Biaxial moduli of (001) and (111) layers of a cubic crystal

A thin crystalline layer bonded to a thick substrate is stretched equally in every direction of its plane, while its upper surface carries no force. For a cubic crystal cut on (001) or (111), the resulting in-plane stress is also equal in every direction, and it is proportional to the strain:

σ = M e

M(001) = 1/(s₁₁ + s₁₂) = c₁₁ + c₁₂ − 2c₁₂²/c₁₁

M(111) = 6/(4s₁₁ + 8s₁₂ + s₄₄) = 6c₄₄(c₁₁ + 2c₁₂)/(c₁₁ + 2c₁₂ + 4c₄₄)

Two derivations follow. The first starts from a stress and uses compliances. The second starts from a strain and minimises the energy, using stiffnesses. The formulas are then applied to a (111) germanium layer under thermal mismatch strain.

CONVENTIONS

Axes 1, 2, 3 lie along the cube edges. Tension and extension are positive. The strain ε_ij is the tensor strain, measured from the unstressed layer at the same temperature, and e is its value along any in-plane direction. The unit vector n is the layer normal. The constants s₄₄ and c₄₄ refer to the engineering shear 2ε_ij, so for i ≠ j

2ε_ij = s₄₄ σ_ij and σ_ij = 2c₄₄ ε_ij.

For the normal components,

ε₁₁ = s₁₁σ₁₁ + s₁₂(σ₂₂ + σ₃₃),
σ₁₁ = c₁₁ε₁₁ + c₁₂(ε₂₂ + ε₃₃),

and the other two follow by exchanging the axes. Two combinations shorten the algebra:

H = c₁₁ + 2c₁₂ and D = c₁₁ − c₁₂.

The crystal is elastically stable: any nonzero strain costs positive energy. For a cubic crystal this means H > 0, D > 0 and c₄₄ > 0. Since c₁₁ = (H + 2D)/3, it follows that c₁₁ > 0.

DERIVATION 1: FROM STRESS TO STRAIN

Step 1. Propose the stress. A stress that is equal in all in-plane directions and leaves the surface free of force has the form

σ_ij = σ(δ_ij − n_i n_j),

where δ_ij is 1 for i = j and 0 otherwise. Multiplying by n gives zero, as the free surface requires.

Step 2. The (001) layer. Here n = (0, 0, 1), so σ₁₁ = σ₂₂ = σ and all other components vanish. The compliance law gives

ε₁₁ = ε₂₂ = (s₁₁ + s₁₂)σ, ε₁₂ = 0.

The in-plane strain is therefore equal in all directions, with e = (s₁₁ + s₁₂)σ. Hence M(001) = 1/(s₁₁ + s₁₂).

Step 3. The (111) layer. Here n = (1, 1, 1)/√3, so every product n_i n_j is 1/3. The three normal stresses are 2σ/3 and the three shear stresses are −σ/3. The strains are

a = ε₁₁ = ε₂₂ = ε₃₃ = (2/3)(s₁₁ + 2s₁₂)σ,
b = ε₁₂ = ε₁₃ = ε₂₃ = −s₄₄σ/6.

This strain can be written as

ε_ij = (a − b)δ_ij + 3b n_i n_j.

For a unit vector t in the plane, n·t = 0, so the second term drops out and the strain along t is a − b, whatever the direction of t. For two perpendicular in-plane vectors the shear is zero for the same reason. Thus

e = a − b = (4s₁₁ + 8s₁₂ + s₄₄)σ/6,

which gives M(111) = 6/(4s₁₁ + 8s₁₂ + s₄₄).

Step 4. Show that no other stress fits. Suppose two stresses both leave the surface free and both produce the same in-plane strain. Their difference Δσ has in-plane components alone, whereas the corresponding strain difference Δε has no in-plane components. The sum of Δσ_ij Δε_ij over all i and j is therefore zero. This sum is twice the elastic energy density of the difference state, and stability makes it positive unless Δσ = 0. The proposed stress is thus the stress in the layer.

DERIVATION 2: FROM STRAIN TO ENERGY

Step 1. Write every permitted strain. The substrate fixes the three in-plane components of strain and leaves three free. With a free vector v,

ε_ij = e δ_ij + (n_i v_j + n_j v_i)/2.

The term with v vanishes between in-plane vectors, so it changes the normal strain and the out-of-plane shears without changing e.

Step 2. Write the energy density:

W = (c₁₁/2)(ε₁₁² + ε₂₂² + ε₃₃²) + c₁₂(ε₁₁ε₂₂ + ε₂₂ε₃₃ + ε₃₃ε₁₁) + 2c₄₄(ε₁₂² + ε₂₃² + ε₁₃²).

A small change of strain changes W by the sum of σ_ij dε_ij. When v alone changes, this sum equals (σn)·dv. A minimum of W over v therefore has σn = 0, the condition of a free surface. When e changes and v follows the minimum, the v part contributes nothing, and

dW_min/de = σ₁₁ + σ₂₂ + σ₃₃.

Since σn = 0, this trace is the sum of the normal stresses along two perpendicular in-plane directions. If the in-plane stress is isotropic, the trace is 2σ. It remains to find W_min and to show this isotropy.

Step 3. The (001) layer. Now ε₁₁ = ε₂₂ = e and ε₁₂ = 0, while u = ε₃₃, ε₁₃ and ε₂₃ are free. The energy is

W = (c₁₁ + c₁₂)e² + 2c₁₂eu + c₁₁u²/2 + 2c₄₄(ε₁₃² + ε₂₃²).

The minimum lies at ε₁₃ = ε₂₃ = 0 and u = −2c₁₂e/c₁₁. Substitution gives

W_min = (c₁₁ + c₁₂ − 2c₁₂²/c₁₁)e².

Because ε₁₁ = ε₂₂ and ε₁₂ = 0, the stiffness law gives σ₁₁ = σ₂₂ and σ₁₂ = 0. The stress is isotropic in the plane, so 2σ = dW_min/de and

M(001) = c₁₁ + c₁₂ − 2c₁₂²/c₁₁.

Step 4. The (111) layer. Put w_i = v_i/√3. Then

ε_ii = e + w_i, and ε_ij = (w_i + w_j)/2 for i ≠ j.

Let S = w₁ + w₂ + w₃ and Q = w₁² + w₂² + w₃². The three sums in W become

sum of squares of the normal strains: 3e² + 2eS + Q
sum of their pair products: (6e² + 4eS + S² − Q)/2
sum of squares of the three shears: (Q + S²)/4

Collecting terms,

W = (3/2)He² + HeS + (D + c₄₄)Q/2 + (c₁₂ + c₄₄)S²/2.

For a given S, the smallest Q is S²/3, reached when w₁ = w₂ = w₃. The coefficient of Q is positive, so the minimum has equal w_i. With D + 3c₁₂ = H, the energy reduces to

W = (3/2)He² + HeS + (H + 4c₄₄)S²/6.

Setting the derivative with respect to S to zero gives

S = −3He/(H + 4c₄₄),

and substitution gives

W_min = (3/2)He² − (3/2)H²e²/(H + 4c₄₄) = 6c₄₄He²/(H + 4c₄₄).

With equal w_i, all three normal stresses have one value p and all three shear stresses one value q. The stress is (p − q)δ_ij + 3q n_i n_j, which is isotropic in the plane. Hence 2σ = dW_min/de, and

M(111) = 6c₄₄H/(H + 4c₄₄).

JOINING THE TWO RESULTS

Equal normal stresses along the three cube axes produce equal strains, so the two elastic laws require s₁₁ + 2s₁₂ = 1/H. Normal stresses in the ratio 1 : −1 : 0 require s₁₁ − s₁₂ = 1/D. A shear requires s₄₄ = 1/c₄₄. Therefore

s₁₁ + s₁₂ = [2/H + 1/D]/3 = (H + 2D)/(3HD) = c₁₁/(HD),

and HD/c₁₁ = c₁₁ + c₁₂ − 2c₁₂²/c₁₁. Likewise,

6/(4/H + 1/c₄₄) = 6c₄₄H/(H + 4c₄₄).

The two derivations agree for both orientations.

The stiffness forms also share one pattern:

M = 3Hx/(H + 2x), with x = D for (001) and x = 2c₄₄ for (111).

The derivative with respect to x is 3H²/(H + 2x)², which is positive. The (111) layer is therefore the stiffer one when 2c₄₄ > c₁₁ − c₁₂. When the two sides are equal, the crystal is elastically isotropic and both moduli become E/(1 − ν), with Young's modulus E and Poisson's ratio ν.

WORKED EXAMPLE: A (111) GERMANIUM LAYER

The compiled stiffnesses of germanium (Råsander 2015) are

c₁₁ = 129 GPa
c₁₂ = 48 GPa
c₄₄ = 67 GPa

They are listed without a temperature and are taken here to hold at the final temperature. They give

H = 225 GPa
c₁₁ − c₁₂ = 81 GPa
2c₄₄ = 134 GPa
M(001) = 141 GPa
M(111) = 183 GPa

Let the layer be free of stress at 700 K and then cool to 300 K on a thick model substrate. The substrate has an assumed expansion coefficient α_s = 2.5 ppm/K, the same in all in-plane directions. For the layer, the compiled value at 293 K is α_f = 5.7 ppm/K (Kaye and Laby Online). Both coefficients are held constant over the temperature interval, and the substrate is taken to contract as if the layer were absent.

On cooling from T₀ to T, the free layer would shorten by the fraction α_f(T₀ − T), but the substrate lets it shorten by α_s(T₀ − T). To first order in these fractions, the elastic strain is

e = (α_f − α_s)(T₀ − T) = 0.128 percent.

It is positive, so the layer is in tension. The model stress is

σ = M(111)e = 235 MPa.

Using M(001) for this layer would give 181 MPa, which is 23.0 percent too low.

c₄₄ is varied in the plot of the two biaxial moduli, with c₁₁ = 129 GPa and c₁₂ = 48 GPa held fixed. M(001) stays constant, while M(111) rises and crosses it at the isotropic value c₄₄ = (c₁₁ − c₁₂)/2 = 40.5 GPa. The germanium value, c₄₄ = 67 GPa, lies above this crossing, where the (111) layer is the stiffer one.

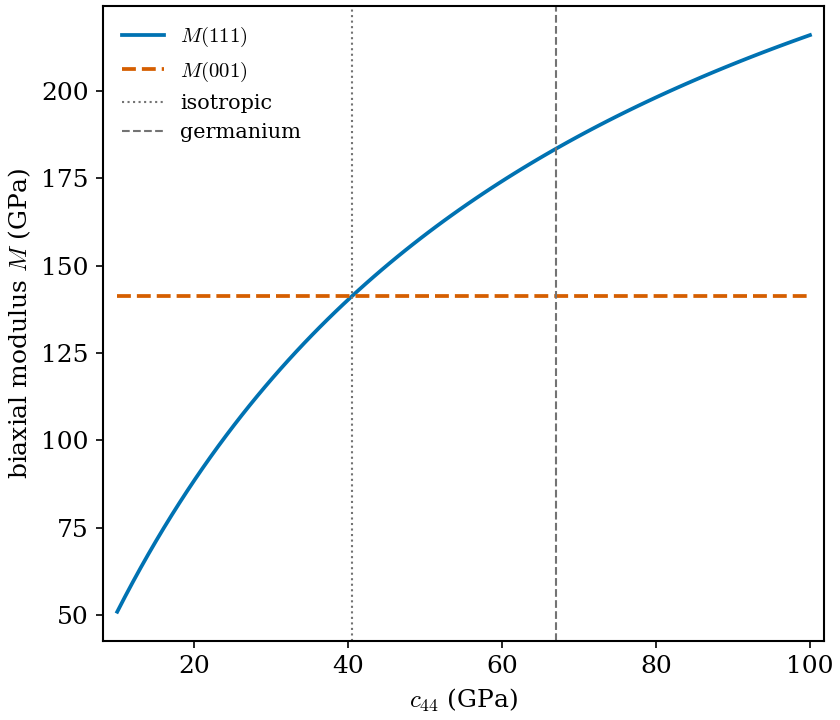

The layer also changes thickness. From ε_nn = e + S,

ε_nn/e = −2(H − 2c₄₄)/(H + 4c₄₄) = −0.369.

The model layer therefore has a normal strain of −0.0473 percent.

EXERCISE

In another (111) germanium layer with equal in-plane strain and a free surface, a made-up reading shows the spacing of the planes parallel to the surface to be 0.06 percent smaller than in the unstressed crystal at the same temperature. Find the in-plane strain and stress.

Solution. The reading means ε_nn = −0.06 percent. Dividing by the ratio above gives e = 0.163 percent. Multiplication by M(111) gives σ = 298 MPa, a tension.

WHAT EACH ROUTE ASSUMES

Both routes assume a cubic crystal, small strains, linear elasticity, a uniform state of strain, equal in-plane strain and a surface free of force. A region near a layer edge, where the state varies with position, lies outside these premises.

Derivation 1 assumes the form of the stress at the outset. The calculation confirms that this form produces equal in-plane strain, and the uniqueness argument of Step 4, which needs elastic stability, turns the proposal into a proof. It needs the compliances and no minimisation.

Derivation 2 assumes no form for the stress. It assumes that the stress derives from an energy density, and it admits all three out-of-plane strain components. Stability ensures that the stationary point is a minimum. The free-surface condition and the isotropy of the stress then follow from the minimising strain.